Low-field effect and hyperfine saturation of the singlet yield

Premises. In a model gate oxide, a trapped electron and hole are created as a singlet pair of spins 1/2, S₁ and S₂. Spin S₁ couples isotropically to one unpolarised proton of spin I. Exchange, dipolar and nuclear Zeeman terms and spin relaxation are omitted. In angular-frequency units, with a field B ≥ 0 along z,

H = a I·S₁ + ω(S₁z + S₂z), ω = γₑB,

where a > 0 and both spins share γₑ = gμ_B/ħ > 0. Singlets and triplets decay at the same rate k. If p_S(t) is the singlet probability without decay, the singlet yield is Φ_S = k∫₀^∞ p_S(t) exp(−kt) dt.

Result. Define Ω = √(a² + ω²), x = ω/Ω, f(ν) = k²/(k² + ν²) and

ν₁,₂ = [a ± (Ω − ω)]/2, ν₃,₄ = [a ± (Ω + ω)]/2.

Then

Φ_S = (3 + x²)/8 + (1 − x²)f(Ω)/8 + (1 + x)[f(ν₁) + f(ν₂)]/8 + (1 − x)[f(ν₃) + f(ν₄)]/8. (1)

For k ≪ a,

Φ_S ≈ 3/8 + k²/(4k² + ω²) when ω ≪ a, (2)

Φ_S ≈ 3/8 + ω²/[8(a² + ω²)] when ω ≫ k. (3)

The yield is thus 5/8 at zero field, dips to 3/8 for k ≪ ω ≪ a (low-field effect) and saturates at 1/2 for ω ≫ a.

Question. Assume g = 2, a/γₑ = 5 mT and 1/k = 100 ns, so that k/a = 0.0114. At B = 0.1 mT, ω/k = 1.76 and (1) gives Φ_S = 0.5161. How does the model's yield respond when B, k or a alone is changed?

Reasoning.

(a) Field off. The slow oscillations at ν₂ and ν₄ stop, and the yield rises to 5/8.

(b) B = 1 mT. Now ω lies between k and a. The slow oscillations average out, and the yield falls towards 3/8.

(c) B = a/γₑ. By (3) the yield falls to 7/16, midway between dip and saturation.

(d) B = 500 mT. The yield saturates at 1/2. This is a fall, because initially ω < 2k, where (2) exceeds 1/2.

(e) k doubled. The slow oscillations have less time to act, and (2) rises.

(f) a doubled. Since (2) does not contain a, no change is predicted at this order.

Calculation. The predictions are measured from the initial value of (2), 0.5160; the calculated changes use (1) for both states.

Case: predicted change; calculated change
(a): +0.1090; +0.1089
(b): -0.1410; -0.1328
(c): -0.0785; -0.0782
(d): -0.0160; -0.0159
(e): +0.0685; +0.0686
(f): 0; -0.0001

The largest discrepancy is 0.0081, in case (b).

The full yield (1) is compared with its limits (2) and (3) in the figure, as a function of B for g = 2, a/γₑ = 5 mT and 1/k = 100 ns. Form (2) follows the fall from 5/8 around ω = 2k, and form (3) follows the recovery towards 1/2 around ω = a. The recovery begins before the fall is complete, so the dip stops short of 3/8: at B = 1 mT, close to the minimum, (1) gives 0.3833, which accounts for the discrepancy in case (b).

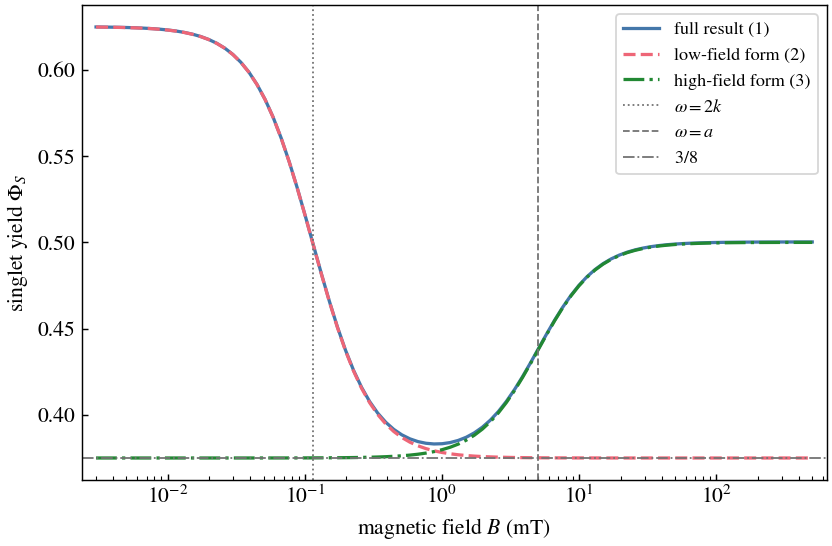

Proof. Write α, β for the states of S₁ and ↑, ↓ for those of the proton. Without S₂, the states α↑ and β↓ have energies a/4 ± ω/2. The states α↓ and β↑ have diagonal elements −a/4 ± ω/2 and coupling a/2. They mix into levels −a/4 ± Ω/2, which contain α↓ with weights (1 ± x)/2. Spin S₂ adds ±ω/2.

The singlet therefore has weights w = 1/2, (1 + x)/4, (1 − x)/4 on the levels

E = a/4, a/4 − ν₁, a/4 − ν₄ for proton ↑,

E = a/4, a/4 − ν₂, a/4 − ν₃ for proton ↓.

Conservation of total z spin forbids transitions between these two singlets, so p_S is the mean of the two values of |Σ w exp(−iEt)|². Expanding, with ν₁ − ν₄ = ν₃ − ν₂ = Ω, gives the right side of (1) with cos νt in place of each f(ν). The yield integral turns cos νt into f(ν), which proves (1).

For k, ω ≪ a, x → 0, ν₂ → ω/2 and ν₄ → −ω/2, while f vanishes at the other three frequencies. This leaves 3/8 + f(ω/2)/4, which is (2). For k ≪ a, ω, even the smallest frequency in magnitude, ν₂ = aω/(a + ω + Ω) > min(a, ω)/4, far exceeds k. Every f then tends to zero, leaving (3).